# Constant spin–orbit coupling at a linear crossing: one assumption examined

**Claim.** At a linear crossing with constant coupling, the derivative coupling of the fully adiabatic states is a Lorentzian of area $\pi/2$. If the coupling varies linearly, the curve is still a Lorentzian of area $\pi/2$. Its centre moves in first order in the slope of the coupling; its height and width change in second order.

## 1. States and conventions

Model: a diatomic molecule with the state symmetries of Na$_2$ $A\,^1\Sigma_u^+$ and $b\,^3\Pi_u$, whose curves are taken to cross at $R=R_c$. Put $x=R-R_c$. The molecular axis is held fixed, so rotational coupling is left out.

**Why two states.**

- $A\,^1\Sigma_u^+$ has $\Omega=0$ and symmetry $0_u^+$.
- $b\,^3\Pi_u$ has components with $|\Omega|=2,1,0$. The two products with $\Omega=0$ combine into one $0_u^+$ and one $0_u^-$ state.
- The spin–orbit operator is invariant under joint symmetry operations on space and spin. Within this pair of terms it therefore couples $A$ to the $0_u^+$ component of $b$ and to no other component.

Call the two states $|S\rangle$ (singlet) and $|T\rangle$ (triplet, $0_u^+$). All other electronic terms are left out.

**Why spin-pure means diabatic here.** Differentiate $\hat S^2|T\rangle=2\hbar^2|T\rangle$ at fixed electron coordinates. Since $\hat S^2$ does not depend on $x$, $\partial_x|T\rangle$ is again a triplet function, so
$$\langle S|\partial_x T\rangle=0 .$$
The number of electrons is even, so both states can be chosen invariant under time reversal. Their overlaps and Hamiltonian elements are then real, and normalisation gives $\langle S|\partial_xS\rangle=\langle T|\partial_xT\rangle=0$.

**Hamiltonian.** In the order $S,T$,
$$H=\bar E(x)\,\mathbf 1+\begin{pmatrix} D/2 & \lambda\\ \lambda & -D/2\end{pmatrix},\qquad D=\Delta F\,x,\quad \Delta F>0 .$$

- $D$ is the singlet energy minus the triplet energy. Diagonal spin–orbit terms are included in these energies.
- $\Delta F$ is the slope of $D$, which equals the triplet force minus the singlet force.
- $\lambda(x)=\langle S|H_{\rm SO}|T\rangle$, with signs chosen so that $\lambda(0)=\lambda_0>0$.

## 2. Transformation for any $\lambda(x)$

Define the fully adiabatic states, upper and lower, by
$$|+\rangle=\cos\theta\,|S\rangle+\sin\theta\,|T\rangle,\qquad |-\rangle=-\sin\theta\,|S\rangle+\cos\theta\,|T\rangle .$$
Their off-diagonal element is
$$\langle +|H|-\rangle=\lambda\cos2\theta-\tfrac{D}{2}\sin2\theta .$$
It vanishes when
$$\tan2\theta=\frac{2\lambda}{D}.$$
Take $2\theta$ as the continuous polar angle of the vector $(D,\,2\lambda)$. This fixes the branch and makes $|+\rangle$ the upper state. The length of the vector is the adiabatic gap:
$$E_+-E_-=\sqrt{D^2+4\lambda^2}.$$

The spin-pure states contribute no derivative coupling, so the derivative acts on the coefficients:
$$\tau\equiv\langle+|\partial_x-\rangle=-\frac{d\theta}{dx}.$$
Differentiating the polar angle gives
$$\tau=\frac{\lambda\,D'-D\,\lambda'}{D^2+4\lambda^2}
=\frac{\Delta F\,(\lambda-x\lambda')}{\Delta F^2x^2+4\lambda^2}. $$

## 3. Where constancy enters

The assumption $\lambda(x)=\lambda_0$ enters twice:

1. In the numerator it replaces $\lambda-x\lambda'$ by $\lambda_0$.
2. In the denominator it replaces $\lambda^2$ by $\lambda_0^2$.

The result is
$$\tau_0=\frac{\lambda_0\,\Delta F}{\Delta F^2x^2+4\lambda_0^2}.$$

Let $w=2\lambda_0/\Delta F$ and $u=x/w$. Then
$$\tau_0=\frac{\Delta F}{4\lambda_0}\,\frac{1}{1+u^2}.$$

- Minimum gap: $2\lambda_0$, at $x=0$.
- Peak of $\tau_0$: $\Delta F/(4\lambda_0)$.
- Half width at half maximum: $w=2\lambda_0/\Delta F$.
- Area: peak times $w$ is $1/2$, and $\int_{-\infty}^{\infty}du/(1+u^2)=\pi$. The area is $\pi/2$, independent of $\lambda_0$.

## 4. Dropping the assumption

Keep the linear term:
$$\lambda(x)=\lambda_0+\kappa x .$$
Its size relative to the crossing is measured by
$$\varepsilon=\frac{2\kappa}{\Delta F},\qquad \frac{\lambda}{\lambda_0}=1+\varepsilon u .$$
For $\kappa\neq0$ define $\ell=\lambda_0/|\kappa|$, the distance over which the linear term changes the coupling by $\lambda_0$. Then $|\varepsilon|=w/\ell$: the half width of the crossing divided by the length scale of the coupling.

### The numerator does not change

$$\lambda-x\lambda'=\lambda_0+\kappa x-\kappa x=\lambda_0 .$$
Hence
$$\tau=\frac{\lambda_0\,\Delta F}{\Delta F^2x^2+4(\lambda_0+\kappa x)^2}
=\frac{\Delta F}{4\lambda_0}\,\frac{1}{u^2+(1+\varepsilon u)^2}.$$

### First correction

Expand the denominator to first order in $\varepsilon$:
$$\tau=\tau_0\left[1-\frac{2\varepsilon u}{1+u^2}+O(\varepsilon^2)\right].$$

- The correction vanishes at $x=0$.
- Since $(1-|u|)^2\ge0$, we have $2|u|/(1+u^2)\le1$. The relative first-order correction is therefore at most $|\varepsilon|$, reached at $x=\pm w$.
- For $\kappa>0$ it lowers $\tau$ at $x>0$ and raises it at $x<0$.
- The term $-2\varepsilon u\,\tau_0/(1+u^2)$ is odd in $x$. It adds nothing to the area over a symmetric window $|x|\le L$, which stays at $\arctan(L/w)$ in first order.

**One-sided area.** For $x>0$ the first-order term contributes
$$-\frac12\int_0^\infty\frac{2\varepsilon u}{(1+u^2)^2}\,du=-\frac{\varepsilon}{2}.$$
The area on the right is thus $\pi/4-\varepsilon/2$, and on the left $\pi/4+\varepsilon/2$, to first order.

### A trap: changing $\lambda_0$ in the Lorentzian alone

Replacing $\lambda_0$ by $\lambda(x)$ in $\tau_0$ keeps the change in the denominator but omits $-x\lambda'$. The relative first-order change would then be
$$\varepsilon u-\frac{2\varepsilon u}{1+u^2}=\varepsilon u\,\frac{u^2-1}{u^2+1}.$$
This grows in magnitude as $|\varepsilon u|$ in the wings, whereas the correct term falls as $2|\varepsilon/u|$. Both effects of the assumption must be dropped together.

### All orders in $\varepsilon$

Let $G=\sqrt{\Delta F^2+4\kappa^2}=\Delta F\sqrt{1+\varepsilon^2}$. Completing the square gives
$$\Delta F^2x^2+4(\lambda_0+\kappa x)^2=G^2(x-x_0)^2+\frac{4\lambda_0^2\Delta F^2}{G^2},\qquad x_0=-\frac{4\lambda_0\kappa}{G^2}.$$

| Quantity | Constant coupling | Linear coupling |
|---|---|---|
| Centre | $0$ | $-w\varepsilon/(1+\varepsilon^2)$ |
| Minimum gap | $2\lambda_0$ | $2\lambda_0/\sqrt{1+\varepsilon^2}$ |
| Peak of $\tau$ | $\Delta F/(4\lambda_0)$ | $(1+\varepsilon^2)\,\Delta F/(4\lambda_0)$ |
| Half width | $w$ | $w/(1+\varepsilon^2)$ |
| Area | $\pi/2$ | $\pi/2$ |

The peak and the half width change by reciprocal factors, so the area is preserved to all orders in $\varepsilon$.

### Why the shape survives

Rotate the spin-pure basis by a constant angle $\beta$ in $(-\pi/4,\pi/4)$:
$$|a\rangle=\cos\beta\,|S\rangle+\sin\beta\,|T\rangle,\quad |b\rangle=-\sin\beta\,|S\rangle+\cos\beta\,|T\rangle,\quad \tan2\beta=\varepsilon .$$
Because $\beta$ does not depend on $x$, the new basis also has zero derivative coupling. With $\cos2\beta=\Delta F/G$ and $\sin2\beta=2\kappa/G$, its coupling is
$$\lambda\cos2\beta-\tfrac{D}{2}\sin2\beta=\frac{\lambda_0\Delta F}{G},$$
and its diagonal difference is
$$D\cos2\beta+2\lambda\sin2\beta=G(x-x_0).$$
This is again a linear crossing with constant coupling.

What is lost is spin purity. In the linear model, $|+\rangle$ tends to $|a\rangle$ as $x\to+\infty$ and keeps a triplet weight $\sin^2\beta=\varepsilon^2/4+O(\varepsilon^4)$. With constant coupling this weight tends to zero.

## 5. Size in a model of the Na$_2$ $A$–$b$ kind

All parameters here are assumed; the results belong to the model and are not values for Na$_2$.

- Coupling at the crossing: assumed $\lambda_0=$ 0.8 meV.
- Slope of the diabatic gap: assumed $\Delta F=$ 500 meV/Å.
- Slope of the coupling: assumed $\kappa=$ 0.2 meV/Å.

**Constant-coupling result.** The half width is $w=$ 0.00320 Å, the peak is 156 Å$^{-1}$, and the minimum gap is 1.60 meV.

**Correction parameter.** The coupling length is $\ell=$ 4 Å. Hence $\varepsilon=w/\ell=$ 8.00 × 10⁻⁴.

| Effect of the coupling slope | Order in $\varepsilon$ | Value in the model |
|---|---|---|
| Shift of the centre, in Å | first | −2.56 × 10⁻⁶ |
| Relative change of $\tau$ at $x=+w$ | first | −8.00 × 10⁻⁴ |
| Relative change of $\tau$ at $x=-w$ | first | 8.00 × 10⁻⁴ |
| Relative change of the minimum gap | second | −3.20 × 10⁻⁷ |
| Relative change of the peak | second | 6.40 × 10⁻⁷ |
| Triplet weight of the upper state, $x\to+\infty$ | second | 1.60 × 10⁻⁷ |

The values at $x=\pm w$ come from the full linear-coupling expression.

**Variation of $\lambda$ is not the measure of the error.** Take a window with assumed half length $L=$ 0.1 Å. At $x=L$:

- the coupling differs from $\lambda_0$ by the fraction 0.0250;
- $\tau$ differs from $\tau_0$ by the fraction −5.18 × 10⁻⁵;
- the incomplete replacement $\lambda_0\to\lambda(x)$ in $\tau_0$ would give the fraction 0.0249, with the wrong sign.

The first and second fractions differ because the terms in $\kappa x$ cancel in the numerator of $\tau$.

The relative change of $\tau$ is largest near $x=\pm w$ and falls off in the wings, whereas the change from the incomplete replacement keeps growing there, with the opposite sign. Both are plotted against $x/w$ for the assumed $\lambda_0=$ 0.8 meV, $\Delta F=$ 500 meV/Å and $\kappa=$ 0.2 meV/Å.

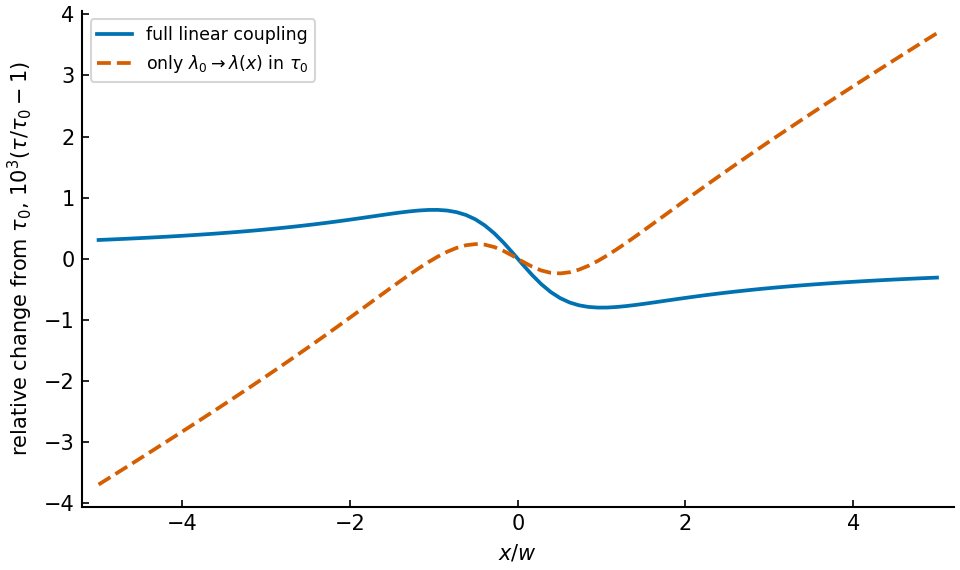

**Coupling slope needed for a given error.** For a first-order correction of 0.01 at $x=\pm w$, set $|\varepsilon|$ to that value:
$$|\kappa|=\tfrac12|\varepsilon|\,\Delta F,\qquad \ell=\frac{w}{|\varepsilon|}.$$
With the assumed $\lambda_0$ and $\Delta F$ this requires $|\kappa|=$ 2.50 meV/Å and $\ell=$ 0.320 Å. The required slope is 12.5 times the assumed one.

## 6. Summary

- Constancy of $\lambda$ replaces $\lambda-x\lambda'$ by $\lambda_0$ in the numerator of $\tau$ and $\lambda^2$ by $\lambda_0^2$ in its denominator.
- A linear term in $\lambda$ gives the relative first correction $-2\varepsilon u/(1+u^2)$, with $\varepsilon=2\kappa/\Delta F$.
- This correction shifts the Lorentzian by $-\varepsilon w$ in first order and leaves its area at $\pi/2$.
- Premises used: two states, a fixed molecular axis, a linear diabatic gap, and a coupling linear in $x$.